## A wrong attempt

**Lecturer:** Your result for the resonance shift of the thin-film lithium niobate ring is wrong. What were your premises?

**Student:** One guided mode has an effective index $n(\lambda,w)$, a smooth function of the vacuum wavelength $\lambda$ and the waveguide width $w$. The round-trip length $L$ is fixed, and the coupler adds no phase. The resonance of longitudinal order $m$ satisfies

$$\Phi=\beta L=2\pi m,\qquad \beta=\frac{2\pi n}{\lambda}.\tag{1}$$

The guide is too wide by $\delta w=$ 5 nm all round the ring. I follow the same order $m$, work to first order in $\delta w$, and define the width sensitivity and the group index by

$$s=\frac{\partial n}{\partial w},\qquad n_g=n-\lambda\frac{\partial n}{\partial\lambda}.$$

**Lecturer:** Which function $n$ do you use?

**Student:** I model the guide as a straight symmetric slab of width $w$, with assumed wavelength-independent indices $n_1=$ 1.9 inside and $n_2=$ 1.45 outside. Its fundamental scalar mode has $0<u<\pi/2$ and obeys

$$v=u\tan u,\qquad u^2+v^2=\left(\frac{\pi w}{\lambda}\right)^2(n_1^2-n_2^2),\qquad n^2=n_1^2-\left(\frac{u\lambda}{\pi w}\right)^2.$$

Here $n$ depends on $w$ and $\lambda$ through the ratio $w/\lambda$, and implicit differentiation gives

$$s=\frac{n_1^2-n^2}{nw}\,\frac{v}{1+v},\qquad n_g=n+ws.$$

I also assume a nominal width of 1000 nm and a resonance of order 400 at 1550 nm. Then $n=$ 1.820, $n_g=$ 1.933, $s=$ 0.114 µm⁻¹ and $L=$ 341 µm. These numbers and those that follow belong to the model, not to lithium niobate itself.

**Lecturer:** And the steps that led to the wrong answer?

**Student:** The width error changes the phase by

$$\delta\Phi_w=\frac{2\pi L}{\lambda}\,s\,\delta w.\tag{2}$$

For a change of wavelength I wrote

$$\delta\Phi_\lambda=-\frac{2\pi n_g}{\lambda^2}\,\delta\lambda.\tag{3}$$

At fixed $m$ the two add to zero, so

$$\delta\lambda_{\text{wrong}}=L\,\frac{\lambda}{n_g}\,s\,\delta w.\tag{4}$$

With all lengths in micrometres I get 0.155, which I read as a shift of 155 nm.

## The symptom

**Lecturer:** The product $s\,\delta w$ is a pure number, and so is $n_g$. The right side of (4) therefore has the dimension of $L\lambda$, an area, while the left side is a length.

**Student:** Can't I simply agree to use one unit for every length?

**Lecturer:** Use metres throughout, and the same reading turns (4) into a shift of 1.55 × 10⁻⁴ nm. The ring is unchanged, yet your prediction has moved with the choice of unit.

**Student:** Then a constant may be missing. Why shouldn't the shift still be proportional to $L$?

**Lecturer:** Write (1) as $n/\lambda=m/L$. A second ring with length $2L$ and order $2m$ obeys the same equation, so it has the same resonance wavelength at every width. Its shift is the same, whereas (4) doubles it.

## The faulty line

**Student:** But a longer ring collects more phase error. Surely (2) is right?

**Lecturer:** It is, and the faulty line is (3). Differentiate the propagation constant:

$$\frac{\partial\beta}{\partial\lambda}=\frac{2\pi}{\lambda}\frac{\partial n}{\partial\lambda}-\frac{2\pi n}{\lambda^2}=-\frac{2\pi n_g}{\lambda^2}.$$

The right side of (3) is thus a change of $\beta$, a phase per unit length. You balanced it against the phase of a whole round trip, which left an uncancelled $L$ in (4).

## The mended derivation

**Student:** So (3) needs a factor $L$ too, and the condition at fixed order becomes

$$\delta\Phi=\frac{2\pi L}{\lambda}\left(s\,\delta w-\frac{n_g}{\lambda}\,\delta\lambda\right)=0.$$

**Lecturer:** Yes, a longer ring collects more phase error, and it collects more compensating phase per unit of wavelength shift in the same proportion. The length cancels, and for $n_g\neq0$

$$\boxed{\delta\lambda=\frac{\lambda}{n_g}\,\frac{\partial n}{\partial w}\,\delta w.}\tag{5}$$

This holds to first order in a uniform width error, at fixed $L$ and $m$.

**Student:** I still doubt the denominator. Doesn't $\lambda=nL/m$ give $\delta\lambda/\lambda=\delta n/n$, with the effective index?

**Lecturer:** It does, provided $\delta n$ is the total change, $s\,\delta w+(\partial n/\partial\lambda)\,\delta\lambda$. Collecting the terms in $\delta\lambda$ gives $(n-\lambda\,\partial n/\partial\lambda)\,\delta\lambda=\lambda s\,\delta w$, and that bracket is $n_g$.

## The size of the error

**Student:** Equation (5) gives 0.455 nm, towards longer wavelengths. Solving (1) numerically with the slab equations at the enlarged width gives 0.453 nm. My 155 nm was too large by a factor of 341, the numerical value of $L$ in micrometres. Does the length then play no part?

**Lecturer:** It enters when you compare the shift with the spacing of the resonances. Neighbouring orders differ by $2\pi$ in $\Phi$, so to first order their spacing is $\Delta\lambda=\lambda^2/(n_gL)$, here 3.65 nm. Hence

$$\frac{\delta\lambda}{\Delta\lambda}=\frac{L\,s\,\delta w}{\lambda}=\frac{\delta\Phi_w}{2\pi}.$$

Your wrong answer amounts to 42.5 such spacings, whereas the 5 nm width error moves the model ring's resonance by 0.125 of one spacing.

The cancellation of $L$ that led to (5) shows when we plot both answers and the spacing against the round-trip length, at fixed $w=$ 1000 nm, $\lambda=$ 1550 nm and $\delta w=$ 5 nm, with the order $m$ growing in proportion to $L$. Your result (4), read in micrometres, rises in proportion to $L$, while the correct shift stays at 0.455 nm. The spacing falls as $1/L$, so the same shift would amount to a whole spacing at $L=\lambda/(s\,\delta w)=$ 2.7 mm.

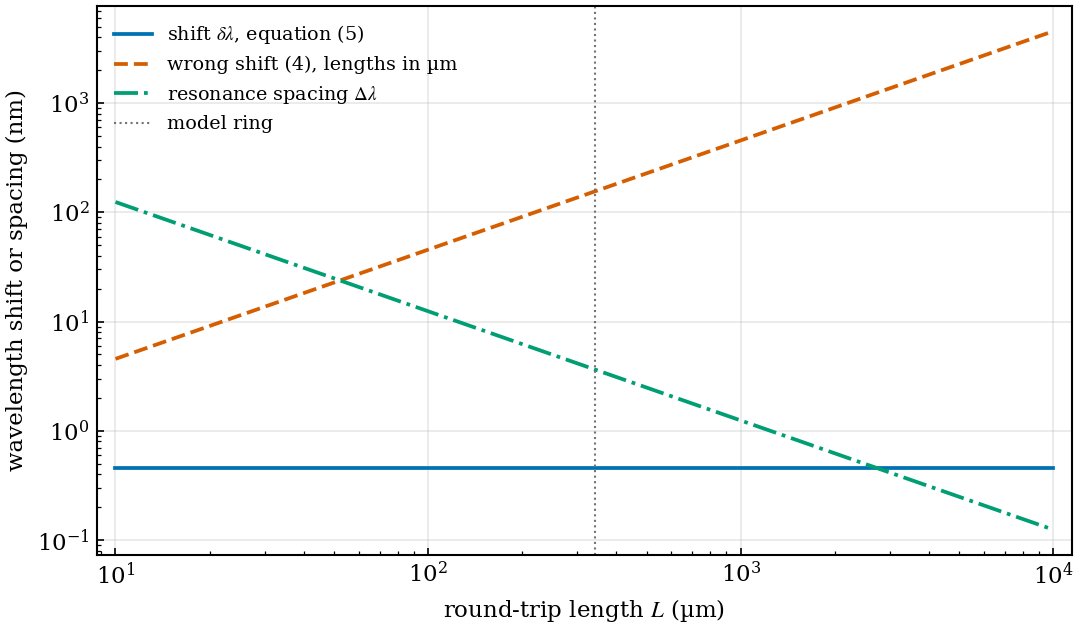

